1. What the formula claims

Three atoms stand at the corners of a triangle with sides R₁₂, R₂₃, R₃₁ and interior angles γ₁, γ₂, γ₃, the angle γₖ lying at atom k. The part of their third-order dispersion energy in which atoms 1 and 2 fluctuate as dipoles and atom 3 as a quadrupole is E = ZW, with

Z = (1/π) ∫₀^∞ α₁⁽¹⁾(iω) α₁⁽²⁾(iω) α₂⁽³⁾(iω) dω,  (1)

W = (3/16) [9 cos γ₃ − 25 cos 3γ₃ + 6 cos(γ₁ − γ₂)(3 + 5 cos 2γ₃)] / (R₁₂³ R₂₃⁴ R₃₁⁴).  (2)

The subscript of a polarizability α is its multipole rank, and the superscript names the atom. Atomic units are used (ħ = mₑ = e = 4πε₀ = 1), so lengths are in bohr and energies in hartree.

2. What is assumed

The nuclei are fixed. Each atom is neutral and has a nonrelativistic, spin-independent Hamiltonian. Its ground state is an S state with no degeneracy apart from spin, on which no operator below acts. The charge clouds are treated as non-overlapping: the unperturbed states are products of atomic states, electrons are not exchanged between atoms, and the instantaneous Coulomb interaction V = V₁₂ + V₂₃ + V₃₁ is replaced by its multipole series. V is treated by Rayleigh–Schrödinger perturbation theory. These premises are the range of validity of (1) and (2).

3. Which quadrupole is meant

The factor 3/16 depends on the normalization of the multipole operators. We take Qₗₘ = Σ q rˡ Cₗₘ, summed over the charges q of an atom, with positions measured from its nucleus. The Cₗₘ are real spherical harmonics of mean square 1/(2ℓ + 1), with Cₗ₀ the Legendre polynomial Pₗ(cos θ). For ℓ = 1 the operators are the Cartesian components of the dipole μ. For ℓ = 2 the five polynomials r²C₂ₘ are

z² − (x² + y²)/2,  √3 xz,  √3 yz,  √3 xy,  (√3/2)(x² − y²).

Each has the form r·Bₘ·r with a symmetric traceless matrix Bₘ. Reading off the matrices gives Tr(BₘBₘ′) = (3/2)δₘₘ′. Symmetric traceless 3 × 3 matrices form a five-dimensional space, so the Bₘ are an orthogonal basis of it. For any two such matrices X and Y,

X = (2/3) Σₘ Tr(BₘX) Bₘ,  Σₘ Tr(BₘX) Tr(BₘY) = (3/2) Tr(XY).  (3)

4. Where spherical symmetry enters

It enters twice. First, the ground-state mean of every Qₗₘ vanishes, by symmetry for ℓ ≥ 1 and by neutrality for ℓ = 0. Second, let Π(ε) project on the atomic level with excitation energy ε. Both Π(ε) and the ground state are invariant under rotations, so the orthogonality of irreducible representations gives

⟨0|Qₗₘ Π(ε) Qₗ′ₘ′|0⟩ = δₗₗ′ δₘₘ′ sₗ(ε),  (4)

with a strength sₗ(ε) ≥ 0 that is independent of m. An atom excited through one multipole component must therefore return through the same component. The polarizability at imaginary frequency is defined by

αₗ(iω) = Σ 2ε sₗ(ε)/(ε² + ω²),  (5)

where the sum over levels includes the continuum. With this definition a static perturbation −λQₗ₀ shifts the energy by −αₗ(0)λ²/2 in second order.

5. Why three-body dispersion starts in third order

A product of interactions in which some atom occurs just once contains a ground-state mean of a multipole of that atom, and vanishes. This removes the first-order energy and the second-order cross terms such as V₁₂V₂₃. The second-order energy is thus a sum over pairs.

Because ⟨0|V|0⟩ = 0, the third-order energy is

Σ ⟨0|V|I⟩⟨I|V|J⟩⟨J|V|0⟩/(Δ(I) Δ(J)),

where I and J run over excited product states with excitation energies Δ(I) and Δ(J). The two negative energy denominators have combined to a plus sign. Products such as V₁₂V₁₂V₁₂ belong to a pair. Products such as V₁₂V₁₂V₂₃ vanish, since one atom occurs once. The three-body part consists of the six orderings of V₁₂V₂₃V₃₁.

In each ordering every atom is acted on twice, and by (4) it carries the same rank on both of its sides of the triangle. The coupling of ranks ℓ and ℓ′ falls off with the power ℓ + ℓ′ + 1 of the distance. A term with ranks ℓ₁, ℓ₂, ℓ₃ therefore falls off with the power 2(ℓ₁ + ℓ₂ + ℓ₃) + 3 of the size of the triangle. Three dipoles give the power 9, and the ranks (1, 1, 2) give the next one, 11.

6. How the six orderings add up

Write the required parts of the interactions as

V₁₂ = Σ μᵢ⁽¹⁾ aᵢₚ μₚ⁽²⁾,  V₂₃ = Σ μₚ⁽²⁾ bₚₘ Q₂ₘ⁽³⁾,  V₃₁ = Σ μᵢ⁽¹⁾ gᵢₘ Q₂ₘ⁽³⁾,

where a, b and g depend on the geometry. Let the atoms visit levels ε₁, ε₂, ε₃. By (4), every ordering has the same numerator, the product of three strengths and the closed sum

W = Σ aᵢₚ bₚₘ gᵢₘ  (summed over i, p, m).  (6)

The denominators differ. Suppose V₁₂ acts first and excites atoms 1 and 2. Then V₂₃ returns atom 2 and excites atom 3, and V₃₁ returns atoms 3 and 1. Atom 1 is excited in both intermediate states, and the denominator is (ε₁ + ε₂)(ε₁ + ε₃). The reverse order gives the same product. Each of the three atoms can be the one that stays excited, so the reciprocal denominators add to

D = 2/[(ε₁ + ε₂)(ε₁ + ε₃)] + 2/[(ε₁ + ε₂)(ε₂ + ε₃)] + 2/[(ε₁ + ε₃)(ε₂ + ε₃)]
 = 4(ε₁ + ε₂ + ε₃)/[(ε₁ + ε₂)(ε₂ + ε₃)(ε₃ + ε₁)].

Hence E = ZW, with a sum over the levels of all three atoms,

Z = Σ s₁⁽¹⁾(ε₁) s₁⁽²⁾(ε₂) s₂⁽³⁾(ε₃) D.  (7)

7. Where the frequency integral and its 1/π come from

D does not factorize into one function for each atom, but it is an integral of such a product:

D = (1/π) ∫₀^∞ [2ε₁/(ε₁² + ω²)] [2ε₂/(ε₂² + ω²)] [2ε₃/(ε₃² + ω²)] dω.  (8)

To prove this for distinct energies, expand in partial fractions in ω² and use ∫₀^∞ dω/(ε² + ω²) = π/(2ε). The right side becomes

4ε₂ε₃/[(ε₂² − ε₁²)(ε₃² − ε₁²)] + two cyclic terms.

Over a common denominator the differences of the energies cancel and leave D. Equal energies follow by continuity. When (8) is inserted in (7), each sum over levels becomes a polarizability (5), and (1) results. It remains to show that (6) equals (2).

8. The couplings, with their directions

Let n be the unit vector from atom 1 to atom 2, u that from 3 to 1, and v that from 3 to 2. Repeated Cartesian indices are summed. A dipole μ at position r₀ produces the potential φ(r) = μ·(r − r₀)/|r − r₀|³. A second dipole μ′ has the energy μ′·∇φ in it, which gives

aᵢₚ = (δᵢₚ − 3nᵢnₚ)/R₁₂³.  (9)

The quadrupole energy of atom 3 is the second-order Taylor term (1/2) Σ q r·G·r, with Gⱼₖ = ∂ⱼ∂ₖφ taken at its nucleus. G is symmetric, and it is traceless by Laplace's equation. The first relation in (3) turns this energy into (1/3) Σₘ Q₂ₘ Tr(BₘG). Differentiating twice the potential of dipole 1, which lies at R₃₁u from nucleus 3, gives

Gⱼₖ = −3μᵢ Aᵢⱼₖ(u)/R₃₁⁴,
Aᵢⱼₖ(u) = 5uᵢuⱼuₖ − uᵢδⱼₖ − uⱼδᵢₖ − uₖδᵢⱼ.

A is symmetric and traceless in every pair of indices. It is odd in u, so the direction chosen for u fixes a sign. The couplings are

gᵢₘ = −(Bₘ)ⱼₖ Aᵢⱼₖ(u)/R₃₁⁴,  bₚₘ = −(Bₘ)ⱼₖ Aₚⱼₖ(v)/R₂₃⁴.

The two minus signs cancel in (6), and the second relation in (3) performs the sum over m:

W = (3/2) F/(R₁₂³ R₂₃⁴ R₃₁⁴),  (10)
F = Tr M − 3 n·M·n,  Mᵢₚ = Aᵢⱼₖ(u) Aₚⱼₖ(v).

9. The contraction written out

Put c = u·v = cos γ₃. Contracting A(v) once and twice with u gives

Aₚⱼₖ(v) uⱼ = 5c vₚvₖ − vₚuₖ − uₚvₖ − cδₚₖ,
Aₚⱼₖ(v) uⱼuₖ = (5c² − 1)vₚ − 2c uₚ.

In M, the term of A(u) that contains δⱼₖ drops out because A(v) is traceless. The other two δ terms contribute equally. Therefore

Mᵢₚ = 5uᵢ Aₚⱼₖ(v) uⱼuₖ − 2Aₚⱼᵢ(v) uⱼ
 = (25c² − 3)uᵢvₚ + 2vᵢuₚ − 10c(uᵢuₚ + vᵢvₚ) + 2cδᵢₚ,

and Tr M = 25c³ − 15c.

The interior angle at atom 1 lies between n and −u, and that at atom 2 between −n and −v. Thus n·u = −cos γ₁ and n·v = +cos γ₂, so that

n·M·n = −(25c² − 1) cos γ₁ cos γ₂ − 10c(cos²γ₁ + cos²γ₂) + 2c,

F = 25c³ − 21c + 3(25c² − 1) cos γ₁ cos γ₂ + 30c(cos²γ₁ + cos²γ₂).

10. How the multiple angles appear

Put d = cos(γ₁ − γ₂). The angles add to π, so cos(γ₁ + γ₂) = −c. The product and double-angle formulas then give

cos γ₁ cos γ₂ = (d − c)/2,  cos²γ₁ + cos²γ₂ = 1 − cd.

Substitution yields

8F = 84c − 100c³ + d(60c² − 12).

Since cos 3γ₃ = 4c³ − 3c, the first two terms equal 9 cos γ₃ − 25 cos 3γ₃. Since cos 2γ₃ = 2c² − 1, the last equals 6d(3 + 5 cos 2γ₃). So 8F is the square bracket of (2), and the prefactor in (10) becomes (3/2)(1/8) = 3/16. This completes the derivation.

11. One term is not the whole contribution

Formula (2) is symmetric in atoms 1 and 2 but singles out atom 3. The whole dipole-dipole-quadrupole energy is the sum of three terms, one for each position of the quadrupole. For identical atoms they share the same Z. The integrand of (1) is positive, so each term has the sign of its bracket.

For an equilateral triangle of side R the bracket is 9/2 + 25 + 3 = 65/2. The three terms are equal and repulsive, and for identical atoms their sum is

E(total) = 3 (3/16)(65/2) Z/R¹¹.  (11)

For atoms on a line the bracket is +64 with the quadrupole in the middle and −64 with it at either end. With neighbour spacings x and y, and outer distance L = x + y, the three values of W add to 12(L − x − y)/(xyL)⁴ = 0. For three identical collinear atoms the contribution therefore cancels at any spacings.

12. Illustration: three hydrogen atoms

The ground state ψ₀ = exp(−r)/√π, of energy E₀, has the moments ⟨rᵖ⟩ = (p + 2)!/2ᵖ⁺¹. For a function f of position, the atomic Hamiltonian H gives

(H − E₀) fψ₀ = (−∇²f/2 + ∂f/∂r) ψ₀.

With f = [rˡ/ℓ + rˡ⁺¹/(ℓ + 1)]Pₗ the right side is rˡPₗψ₀. So fψ₀ is the first-order response to the static perturbation −rˡPₗ, and

αₗ(0) = 2⟨f rˡPₗ⟩ = [2/(2ℓ + 1)] [⟨r²ˡ⟩/ℓ + ⟨r²ˡ⁺¹⟩/(ℓ + 1)].

This gives α₁(0) = 4.5 and α₂(0) = 15 atomic units in the normalization of comment 3.

Z also requires the frequency dependence. As an assumed model, replace the excited states of each symmetry (ℓ, m) by the two eigenstates of H − E₀ in the space spanned by rᵖCₗₘψ₀ with p = ℓ and ℓ + 1. For m = 0 this space contains fψ₀, so the static polarizabilities are preserved. Integration by parts gives ⟨fψ₀|H − E₀|f′ψ₀⟩ = ⟨∇f·∇f′⟩/2 for real functions f and f′. The overlap matrix S and the matrix K of H − E₀ are therefore

S(p, p′) = ⟨r^(p + p′)⟩/(2ℓ + 1),
K(p, p′) = [pp′ + ℓ(ℓ + 1)] ⟨r^(p + p′ − 2)⟩/[2(2ℓ + 1)].

The condition det(K − εS) = 0 reads 5ε² − 7ε + 2 = 0 for ℓ = 1 and 21ε² − 34ε + 12 = 0 for ℓ = 2. Call the roots ε₋ and ε₊. Up to sign, Qₗ₀ψ₀ is the first basis function, so the strengths follow from s₋ + s₊ = S(ℓ, ℓ) and ε₋s₋ + ε₊s₊ = K(ℓ, ℓ):

ℓ = 1:  ε₋ = 2/5, s₋ = 5/6;  ε₊ = 1, s₊ = 1/6.
ℓ = 2:  ε₋ = 0.5199, s₋ = 3.360;  ε₊ = 1.099, s₊ = 1.140.

The eight terms of (7), or equally the integral (1), give the model's coefficient Z = 26.2 atomic units.

Place the atoms on an equilateral triangle of side R = 10 bohr. With the quadrupole on atom 3, (2) gives W = 6.09 × 10⁻¹¹ atomic units and E = 1.59 × 10⁻⁹ hartree. By (11), the three positions of the quadrupole together give the model a repulsive dipole-dipole-quadrupole energy of 4.78 × 10⁻⁹ hartree, or 1.30 × 10⁻⁷ eV.

The sum over the three positions of the quadrupole can be followed from this triangle to the straight line by opening the angle θ between two sides held at R = 10 bohr. The figure shows the model's E = ZW with the quadrupole at the apex and at one base atom, and the total, in which the base term counts twice. The terms are equal and repulsive for the equilateral triangle; their sum turns attractive at an obtuse angle and vanishes on the line, where the apex term cancels the two base terms.

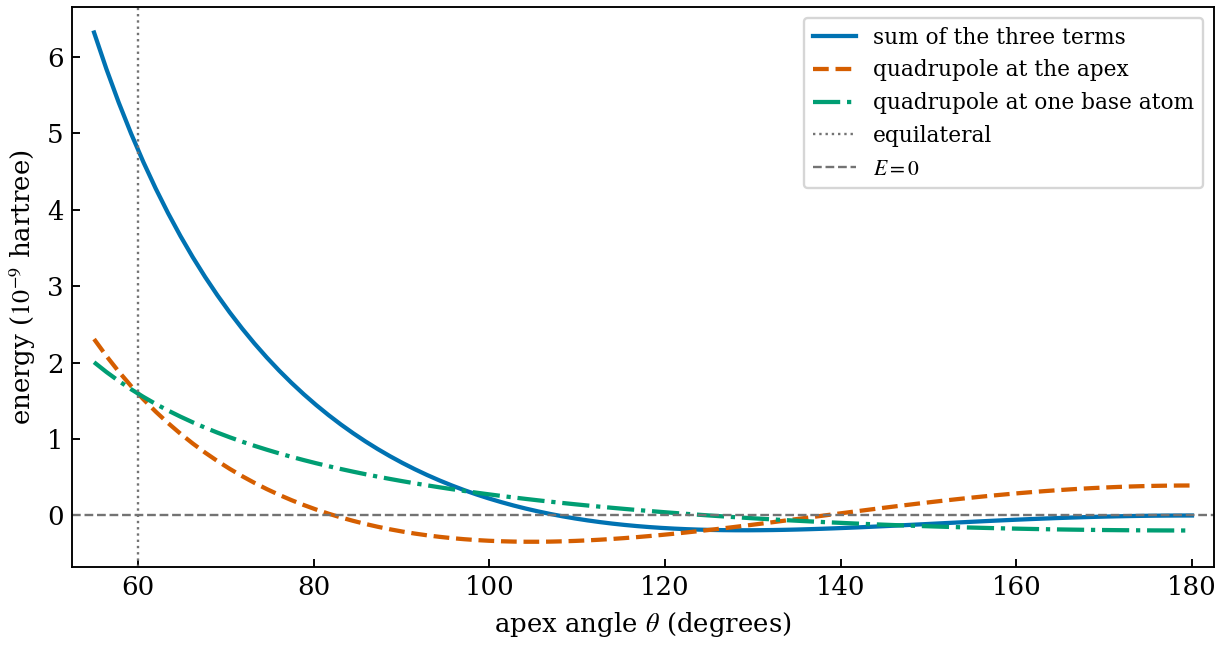

